# Configuration and orbital parts of MCSCF and MRCI derivative couplings

## Conventions

I want $d_{IJ}=\langle\Psi_I|\partial_x\Psi_J\rangle$ for two different electronic states of the same spin, at a point $x_0$ of a nuclear path such as the insertion of Be into H₂. The coordinate $x$ fixes all nuclear positions in a space-fixed frame, and a prime is the total derivative along the path at $x_0$. I use atomic units, real orbitals, real coefficients and the spin-free Hamiltonian

$$\hat H=\sum_{pq}h_{pq}\hat E_{pq}+\tfrac12\sum_{pqrs}(pq|rs)\,\hat e_{pqrs}+V_{nn}.$$

Here $\hat E_{pq}$ is the spin-summed operator that replaces orbital $q$ by $p$, $\hat e_{pqrs}=\hat E_{pq}\hat E_{rs}-\delta_{qr}\hat E_{ps}$, the two-electron integrals are in charge-cloud order, and $V_{nn}$ is the nuclear repulsion.

**States.** I expand $\Psi_I=\sum_m c_{mI}\Phi_m$ in a fixed list of orthonormal configuration state functions (CSFs) with fixed spin-coupling coefficients. For MCSCF the list is a complete active space. For uncontracted MRCI it also holds excitations from that space. In both cases the CSF matrix $H$ obeys $Hc_I=E_Ic_I$ with orthonormal $c_I$. I take $E_I$ and $E_J$ nondegenerate and write $\Delta=E_J-E_I$.

The transition densities are

$$\gamma_{pq}=\langle\Psi_I|\hat E_{pq}|\Psi_J\rangle,\qquad \Gamma_{pqrs}=\langle\Psi_I|\hat e_{pqrs}|\Psi_J\rangle ,$$

with the label $IJ$ suppressed. I split $\gamma$ into $\bar\gamma=\tfrac12(\gamma+\gamma^T)$ and $\gamma^-=\tfrac12(\gamma-\gamma^T)$. The symbol $\bar\Gamma$ is the average of $\Gamma$ over the eight index permutations that leave $(pq|rs)$ unchanged.

**Orbitals.** The basis functions $\chi_\mu(x)$ move smoothly with the nuclei and are linearly independent. With the orbital coefficients $C^0$ of the point $x_0$ I form $\tilde\phi_p(x)=\sum_\mu\chi_\mu(x)C^0_{\mu p}$, whose overlap matrix is $\tilde S(x)$. A superscript $(x)$ marks the derivative at $x_0$ of an integral over these frozen-coefficient orbitals. In particular

$$\sigma_{pq}=\langle\tilde\phi_p|\partial_x\tilde\phi_q\rangle,\qquad S^{(x)}=\sigma+\sigma^T .$$

The true orbitals, collected in a row, are

$$\phi=\tilde\phi\,Y e^{K},\qquad Y\tilde SY=1, \tag{1}$$

with $Y$ symmetric, $K$ antisymmetric, and $Y=1$, $K=0$ at $x_0$. The parameters $\kappa_{pq}=K_{pq}$, $p>q$, link orbitals of different classes (inactive, active, virtual). I assume that the CSF list is closed under rotations within a class, and I leave those rotations out of $K$.

**State averaging.** The orbitals make stationary an average $E_{\rm SA}$ of active-space energies with constant weights $w_k$. The averaged states have the vectors $e^Rc_k^{\rm ref}$, where the antisymmetric $R$ mixes states of different weight, states outside the average counting as weight zero. With $\lambda$ the list of the $\kappa_{pq}$ and the independent elements of $R$,

$$g\equiv\frac{\partial E_{\rm SA}}{\partial\lambda}=0,\qquad A\equiv\frac{\partial g}{\partial\lambda}. \tag{2}$$

I assume that $A$ is invertible at $x_0$, where $\lambda=0$. The implicit function theorem then makes $\lambda(x)$ differentiable.

**Two facts about contractions.** For densities $D$ and $P$ with the symmetry of the integrals I define

$$\mathcal E[D,P]=\sum_{pq}h_{pq}D_{pq}+\tfrac12\sum_{pqrs}(pq|rs)P_{pqrs}.$$

A change $\delta\phi_q=\sum_p\phi_pU_{pq}$ acts on two indices of $h$ and four of $(pq|rs)$. By symmetry the two contributions are equal, and so are the four. Hence

$$\delta\mathcal E=2\sum_{pq}U_{pq}F_{pq},\qquad F_{pq}[D,P]=\sum_rh_{pr}D_{qr}+\sum_{rst}(pr|st)P_{qrst}. \tag{3}$$

Without arguments, $F$ means $F[\bar\gamma,\bar\Gamma]$.

Next I express the averaged densities in the unrotated orbitals $\tilde\phi Y$. They then depend on $\lambda$ alone, and $E_{\rm SA}=\mathcal E[D(\lambda),P(\lambda)]+V_{nn}$. For any constant vector $z$, at $\lambda=0$,

$$z^Tg=\mathcal E[D^z,P^z],\qquad D^z=\sum_iz_i\frac{\partial D}{\partial\lambda_i},\quad P^z=\sum_iz_i\frac{\partial P}{\partial\lambda_i}. \tag{4}$$

If $Z$ and $R^z$ are the antisymmetric matrices built from the orbital and state entries of $z$, then $D^z$ is $ZD-DZ$ plus $2\sum_kw_k$ times the symmetrised transition density between $R^zc_k^{\rm ref}$ and $c_k^{\rm ref}$. The same rule gives $P^z$, with $Z$ acting on each of the four indices in turn.

## First derivation: differentiating the wave function

### The two parts

The product rule gives

$$d_{IJ}=c_I^Tc_J'+\sum_{mn}c_{mI}c_{nJ}\langle\Phi_m|\Phi_n'\rangle .$$

For the first term I differentiate the eigenvalue equation. With $H^x\equiv dH/dx$ the total derivative, which includes the change of the orbitals,

$$(H^x-E_J')\,c_J+(H-E_J)\,c_J'=0 .$$

I multiply by $c_I^T$ and use $c_I^Tc_J=0$ and $c_I^TH=E_Ic_I^T$. This leaves $c_I^TH^xc_J-\Delta\,c_I^Tc_J'=0$.

For the second term, the derivative of a determinant is the sum of the determinants in which one orbital is differentiated. I write

$$\phi_q'=\sum_p\phi_pT_{pq}+\phi_q^\perp,\qquad T_{pq}=\langle\phi_p|\partial_x\phi_q\rangle,$$

where $\phi_q^\perp$ is orthogonal to the whole basis at $x_0$. A determinant containing $\phi_q^\perp$ is orthogonal to every CSF. The remaining replacements are the action of $\sum_{pq}T_{pq}\hat E_{pq}$, so the second term is $\sum_{pq}\gamma_{pq}T_{pq}$.

Differentiating $\langle\phi_p|\phi_q\rangle=\delta_{pq}$ gives $T+T^T=0$. The contraction of $T$ with the symmetric $\bar\gamma$ therefore vanishes, and

$$d_{IJ}=\underbrace{\frac{c_I^TH^xc_J}{E_J-E_I}}_{\text{configuration part}}+\underbrace{\sum_{pq}\gamma^-_{pq}\langle\phi_p|\partial_x\phi_q\rangle}_{\text{orbital part}} . \tag{5}$$

### The configuration part as a gradient

The matrix elements of $\hat E_{pq}$ and $\hat e_{pqrs}$ between CSFs do not depend on $x$, so $H^x$ contains derivatives of integrals and of $V_{nn}$ alone. The term in $V_{nn}'$ is multiplied by $c_I^Tc_J=0$. The integrals keep their permutation symmetry along the path, so their derivatives pick out $\bar\gamma$ and $\bar\Gamma$. Thus $c_I^TH^xc_J$ is the derivative of $\mathcal E[\bar\gamma,\bar\Gamma]$ at fixed densities.

Differentiating the constraint in (1) gives $Y'=-\tfrac12S^{(x)}$. On top of the motion of the basis, the orbitals therefore change at the rate $U=-\tfrac12S^{(x)}+K'$. I collect the terms without $K'$ in

$$\mathcal G[D,P]=\sum_{pq}h^{(x)}_{pq}D_{pq}+\tfrac12\sum_{pqrs}(pq|rs)^{(x)}P_{pqrs}-\sum_{pq}S^{(x)}_{pq}F_{pq}[D,P], \tag{6}$$

and (3) gives

$$c_I^TH^xc_J=\mathcal G[\bar\gamma,\bar\Gamma]+2\sum_{p>q}(F_{pq}-F_{qp})\,\kappa_{pq}' . \tag{7}$$

The same steps with $c_J$ on both sides give $E_J'-V_{nn}'$, with the densities of state $J$ on the right of (7). The numerator of the configuration part is thus the electronic energy gradient formula evaluated with symmetrised transition densities.

### The orbital part

The same $U$ gives

$$T=\sigma+U=\tfrac12(\sigma-\sigma^T)+K',$$

and so

$$\sum_{pq}\gamma^-_{pq}T_{pq}=\sum_{pq}\gamma^-_{pq}\sigma_{pq}+2\sum_{p>q}\gamma^-_{pq}\,\kappa'_{pq}. \tag{8}$$

### Removing the response

Both (7) and (8) are linear in $\kappa'$. I gather their coefficients in a vector $f$ with the orbital entries

$$f_{pq}=\frac{2(F_{pq}-F_{qp})}{\Delta}+2\gamma^-_{pq}. \tag{9}$$

Its state entries are zero, because $H$ and the CSFs depend on $\lambda$ through the orbitals alone. Then

$$d_{IJ}=\frac{\mathcal G[\bar\gamma,\bar\Gamma]}{\Delta}+\sum_{pq}\gamma^-_{pq}\sigma_{pq}+f^T\lambda' .$$

Since (2) holds along the path, $A\lambda'=-\partial_xg$, where $\partial_x$ is taken at fixed $\lambda$ with $Y$ following (1). I define the Z-vector by

$$A^Tz=-f . \tag{10}$$

Then $f^T\lambda'=-z^TA\lambda'=z^T\partial_xg$, and

$$d_{IJ}=\frac{\mathcal G[\bar\gamma,\bar\Gamma]}{\Delta}+\sum_{pq}\gamma^-_{pq}\sigma_{pq}+z^T\partial_xg . \tag{11}$$

By (4), $z^T\partial_xg=\mathcal G[D^z,P^z]$. As $\mathcal G$ is linear in its densities,

$$d_{IJ}=\mathcal G[D^{\rm eff},P^{\rm eff}]+\sum_{pq}\gamma^-_{pq}\sigma_{pq},\qquad D^{\rm eff}=\frac{\bar\gamma}{\Delta}+D^z,\quad P^{\rm eff}=\frac{\bar\Gamma}{\Delta}+P^z . \tag{12}$$

Neither $A$ nor $f$ refers to the direction of the displacement, so one solution of (10) serves all nuclear coordinates. Exchanging $I$ and $J$ leaves $\bar\gamma$, $\bar\Gamma$ and $F$ unchanged and reverses $\Delta$ and $\gamma^-$. It therefore reverses $f$, $z$ and $d_{IJ}$, and one Z-vector equation per unordered pair is enough.

## Second derivation: a stationary Lagrangian for the overlap

Here I start again from (1) to (4) and work with the scalar

$$O(x)=\langle\Psi_I(x_0)|\Psi_J(x)\rangle=c_I^TMc,\qquad d_{IJ}=O'(x_0).$$

The vector $c_I$ is frozen at $x_0$, $c$ is the vector of state $J$ at $x$, and $M_{mn}=\langle\Phi_m(x_0)|\Phi_n(x)\rangle$.

### The overlap of CSFs at two geometries

I write the orbital overlaps as $\langle\phi_p(x_0)|\phi_q(x)\rangle=\delta_{pq}+\epsilon_{pq}$. The overlap of two Slater determinants is the determinant of the overlaps of their spin orbitals, which leaves three cases.

- Equal occupations give 1 plus the sum of $\epsilon_{qq}$ over the occupied spin orbitals, to first order.
- Determinants that differ by one replacement $q\to p$ of the same spin, with the other orbitals aligned, give $\epsilon_{pq}$ to first order.
- Two or more replacements give at least two rows of order $\epsilon$, and hence no first-order term.

These are the Slater–Condon values of a one-electron operator, so to first order $M$ is the matrix of $1+\sum_{pq}\epsilon_{pq}\hat E_{pq}$. Treating $x$, $Y$ and $K$ as independent, I have to first order

$$c_I^TMc_J=\sum_{pq}\gamma_{pq}\epsilon_{pq},\qquad \epsilon=(x-x_0)\,\sigma+(Y-1)+K . \tag{13}$$

### Multipliers for the eigenvalue problem

I first regard the orbitals as given functions of $x$ and set

$$L_0=c_I^TMc+y^T(H-E)c+\tfrac12\alpha\,(c^Tc-1).$$

Along the path $L_0=O$ for any constant multipliers $y$ and $\alpha$. If I choose them so that $L_0$ is stationary in $c$ and $E$ at $x_0$, the chain rule reduces $O'$ to the explicit derivative of $L_0$. At $x_0$, where $M=1$, $c=c_J$ and $E=E_J$, the conditions are

$$y^Tc_J=0,\qquad c_I+(H-E_J)\,y+\alpha c_J=0 .$$

Projecting the second on $c_J$ gives $\alpha=0$. The matrix $H-E_J$ is invertible on the complement of $c_J$, and $(H-E_J)c_I=-\Delta\,c_I$. The unique solution is

$$y=c_I/\Delta .$$

The explicit derivative is then

$$O'=\frac{c_I^TH^xc_J}{\Delta}+\sum_{pq}\gamma_{pq}\epsilon'_{pq},\qquad \epsilon'_{pq}=\langle\phi_p|\partial_x\phi_q\rangle .$$

The symmetric part of $\epsilon$ in (13) is, to first order, $\tfrac12(Y\tilde SY-1)$, which vanishes on the path. So $\gamma^-$ can replace $\gamma$, and I have (5) again.

### Multipliers for the orbitals

Now I release $Y$ and $\lambda$ as well, and impose their equations with a vector $z$ and a symmetric matrix $W$:

$$L=L_0+z^Tg-\sum_{pq}W_{pq}\,(Y\tilde SY-1)_{pq}.$$

Away from the constraints I define $H$ and $g$ by their orthonormal-orbital formulas, evaluated with the integrals of the current orbitals. The added terms contain neither $c$ nor $E$, so $y$ and $\alpha$ keep their values. With $c=c_J$ and $y^Tc_J=0$, the term $y^T(H-E)c$ equals $\mathcal E[\bar\gamma,\bar\Gamma]/\Delta$, the symmetry of the integrals having symmetrised the densities.

**Stationarity in $\lambda$.** A rotation $\kappa_{pq}$ changes the overlap term at the rate $\gamma_{pq}-\gamma_{qp}$, by (13). It changes the Hamiltonian term at the rate $2(F_{pq}-F_{qp})/\Delta$, by (3). The state parameters occur in $g$ alone. The conditions are

$$2\gamma^-_{pq}+\frac{2(F_{pq}-F_{qp})}{\Delta}+(A^Tz)_{pq}=0$$

for the orbital entries and $(A^Tz)_i=0$ for the state entries. These are (9) and (10), so the Z-vector is the multiplier of the state-averaged stationarity conditions.

**Stationarity in $Y$.** By (4), the Hamiltonian term and $z^Tg$ add up to $\mathcal E[D^{\rm eff},P^{\rm eff}]$, with $D^{\rm eff}=\bar\gamma/\Delta+D^z$ and $P^{\rm eff}=\bar\Gamma/\Delta+P^z$. I write $F^{\rm eff}$ for the matrix (3) of these densities. A symmetric variation $\delta Y$ gives

$$\delta L=\sum_{pq}\delta Y_{pq}\,\bigl(\gamma_{pq}+2F^{\rm eff}_{pq}-2W_{pq}\bigr).$$

The symmetric part of the bracket must vanish, so

$$W=\tfrac12\bar\gamma+\tfrac12\bigl(F^{\rm eff}+F^{{\rm eff}\,T}\bigr).$$

**The derivative.** Now $L$ is stationary in every parameter, and $d_{IJ}$ is its derivative at fixed $c$, $E$, $Y$ and $\lambda$:

$$d_{IJ}=\sum_{pq}\gamma_{pq}\sigma_{pq}+\sum_{pq}h^{(x)}_{pq}D^{\rm eff}_{pq}+\tfrac12\sum_{pqrs}(pq|rs)^{(x)}P^{\rm eff}_{pqrs}-\sum_{pq}W_{pq}S^{(x)}_{pq}. \tag{14}$$

The $F^{\rm eff}$ part of $W$ completes $\mathcal G[D^{\rm eff},P^{\rm eff}]$ as defined in (6). The other part contributes

$$-\tfrac12\sum_{pq}\bar\gamma_{pq}S^{(x)}_{pq}=-\sum_{pq}\bar\gamma_{pq}\sigma_{pq},$$

which cancels the symmetric part of $\gamma$ in the first term. What remains is (12).

## What each route assumes

**Shared premises.** Both routes use real functions, a smooth and linearly independent basis, a fixed CSF list, nondegenerate eigenvectors of one matrix $H$ in one orbital set, constant weights, and orbitals that satisfy (2) with invertible $A$. Neither uses stationarity of $E_I$ or $E_J$ with respect to the orbitals. For this reason the same formulas cover MCSCF and MRCI: the densities and $\Delta$ come from the chosen CSF list, while $A$ is the state-averaged Hessian in both cases.

**The first route** differentiates the eigenvalue equation, the orthonormality condition and (2), so they must hold in a neighbourhood of $x_0$. It uses $c_I^TH=E_Ic_I^T$ at the outset to remove $c_J'$. It discards $\phi_q^\perp$ because the bra is built from the basis at $x_0$. It needs $A^{-1}$ to determine $\lambda'$, which it then eliminates.

**The second route** needs the same equations in a neighbourhood, to make $L=O$ there. It needs the parameter derivatives to exist, but (14) is reached without evaluating any of them. In their place it needs a smooth continuation of $L$ off the constraints and solvable multiplier equations. The choice of continuation cannot affect $d_{IJ}$, since $L=O$ on the path. Nondegeneracy of $E_J$ fixes $y$, and invertibility of $A$ fixes $z$. The eigenvector property of the bra enters at one step, the solution for $y$. For another fixed bra vector $u$ orthogonal to $c_J$, that step gives $y=(E_J-H)^{-1}u$ on the complement of $c_J$.

**The closure premise.** Both routes omit rotations within an orbital class. To see what such a rotation would contribute, I set $\hat X=\hat E_{pq}-\hat E_{qp}$. The rotation turns each CSF into $e^{\kappa_{pq}\hat X}\Phi_m$, and comparison with (3) gives

$$2(F_{pq}-F_{qp})=\langle\Psi_I|[\hat H,\hat X]|\Psi_J\rangle .$$

If the list is closed under $\hat X$, then $\hat X\Psi_I$ and $\hat X\Psi_J$ lie in its span, and the eigenvalue equation applies on both sides:

$$2(F_{pq}-F_{qp})=(E_I-E_J)\,2\gamma^-_{pq},\qquad\text{so}\qquad f_{pq}=0 . \tag{15}$$

Such a rotation, applied at the rate $\kappa'_{pq}$, adds $2\gamma^-_{pq}\kappa'_{pq}$ to the orbital part and subtracts the same amount from the configuration part. The split in (5) thus depends on how these rotations are fixed, while the sum does not.

If the list is not closed, as when some inactive orbitals are frozen in the MRCI and others are correlated, each rotation that changes its span must join $\lambda$, and a condition that fixes it must join $g$. The enlarged $A$ need not be symmetric. Equations (10) and (11) still hold if it is invertible.

## A model of the BeH₂ insertion path

I hold Be at the origin and place the midpoint of H₂ at distance $x$ on the twofold axis of a $C_{2v}$ arrangement, with $x_0$ = 3 bohr. The model has two electrons and three normalised Gaussians of common exponent $\eta$. The functions $\chi_1$ and $\chi_2$ are s functions of symmetry $a_1$, on Be and on the midpoint. The function $\chi_3$ is a p function of symmetry $b_2$ on the midpoint, directed along H–H. The one nonzero overlap between different functions is $S_{12}=s=e^{-\eta x^2/2}$.

All the following parameters are assumed, so the results belong to the model and not to the molecule.

- The exponent is $\eta$ = 0.2 bohr⁻².
- The $a_1$ one-electron integrals are $h_{11}$ = −0.5 hartree, $h_{22}$ = −0.4 hartree and $h_{12}=\beta s$, with $\beta$ = −0.7 hartree.
- The integral $h_{33}$ is linear in $x$, with the value −0.5 hartree at $x_0$ and the slope 0.1 hartree/bohr.
- The two-electron integrals are $(\mu\nu|\tau\omega)=u_1N_{\mu\nu}N_{\tau\omega}+u_2B_{\mu\nu}B_{\tau\omega}$, with $u_1$ = 0.2 hartree and $u_2$ = 0.05 hartree. The nonzero elements are $N_{11}=1$, $B_{13}=B_{31}=s$ and $B_{23}=B_{32}=1$.
- The weights of the lower and upper state are 0.7 and 0.300.

The active orbitals are $a$, of symmetry $a_1$, and $b=\chi_3$. The second $a_1$ orbital, $v$, is virtual. The totally symmetric singlet MCSCF list is $a^2,b^2$, and single excitations add the singlet $av$ for the MRCI. There are two parameters in $\lambda$: the orbital rotation $\kappa_{va}$, and an angle $\theta$ that turns the lower reference state toward the upper one. I take $I$ as the lowest state and $J$ as the next, each with a positive coefficient of $a^2$.

No single replacement connects $a^2$ with $b^2$. The MCSCF transition density is therefore diagonal, and its orbital part vanishes. In the MRCI,

$$2\gamma^-_{va}=\sqrt2\,\bigl(c_{av,I}\,c_{a^2,J}-c_{a^2,I}\,c_{av,J}\bigr),$$

which equals 0.148.

As a check that uses no response equation, I reoptimise the orbitals and states at $x_0\pm\delta$, with $\delta$ = 0.0005 bohr, and form $[O(x_0+\delta)-O(x_0-\delta)]/2\delta$.

| Quantity | MCSCF | MRCI |
|---|---|---|
| $\Delta$ (hartree) | 0.07145 | 0.06815 |
| $f_{va}$ | 0.39856 | -0.04992 |
| $z_{va}$ (hartree⁻¹) | -0.43969 | 0.05507 |
| $z_\theta$ (hartree⁻¹) | 0.17524 | -0.02195 |
| Configuration part of (5) (bohr⁻¹) | -0.89584 | -0.90678 |
| Orbital part of (5) (bohr⁻¹) | 0 | 0.01800 |
| $\mathcal G[\bar\gamma,\bar\Gamma]/\Delta$ (bohr⁻¹) | -0.89126 | -0.90905 |
| $\sum\gamma^-_{pq}\sigma_{pq}$ (bohr⁻¹) | 0 | 0.01970 |
| $z^T\partial_xg$ (bohr⁻¹) | -0.00458 | 0.00057 |
| $d_{IJ}$ from (11) (bohr⁻¹) | -0.89584 | -0.88878 |
| Finite difference (bohr⁻¹) | -0.89584 | -0.88878 |

The two parts of (5) and the three terms of (11) add up to the same coupling, and it agrees with the finite difference for both lists. The Lagrangian form (14) gives -0.88878 bohr⁻¹ for the MRCI. The entry $z_\theta$ is nonzero although $f_\theta=0$, because $A$ couples the orbital rotation to the state rotation.

Equations (7) and (8) make the coupling linear in the rotation rate $\kappa'_{va}$, which I treat as free in the figure, with the orbitals and states held at $x_0$. The totals have the slope $f_{va}$, much smaller in magnitude for the MRCI, where the orbital part (the gap between the two MRCI lines) offsets most of the change in the configuration part. Condition (2) selects the marked rate, −0.0115 bohr⁻¹, at which the lines take the tabulated values; the change of each total from zero rate to this one is the term $z^T\partial_xg$ of (11).

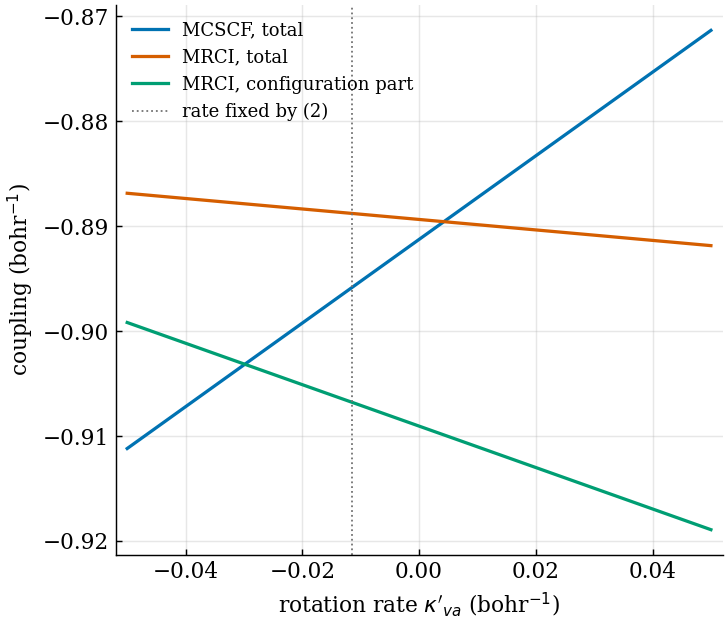

Adding $v^2$ to the MRCI list closes it under the rotation of $a$ into $v$. The two terms of (9) then become -0.17220 and 0.17220. They cancel as (15) requires, and the Z-vector of this full CI is zero.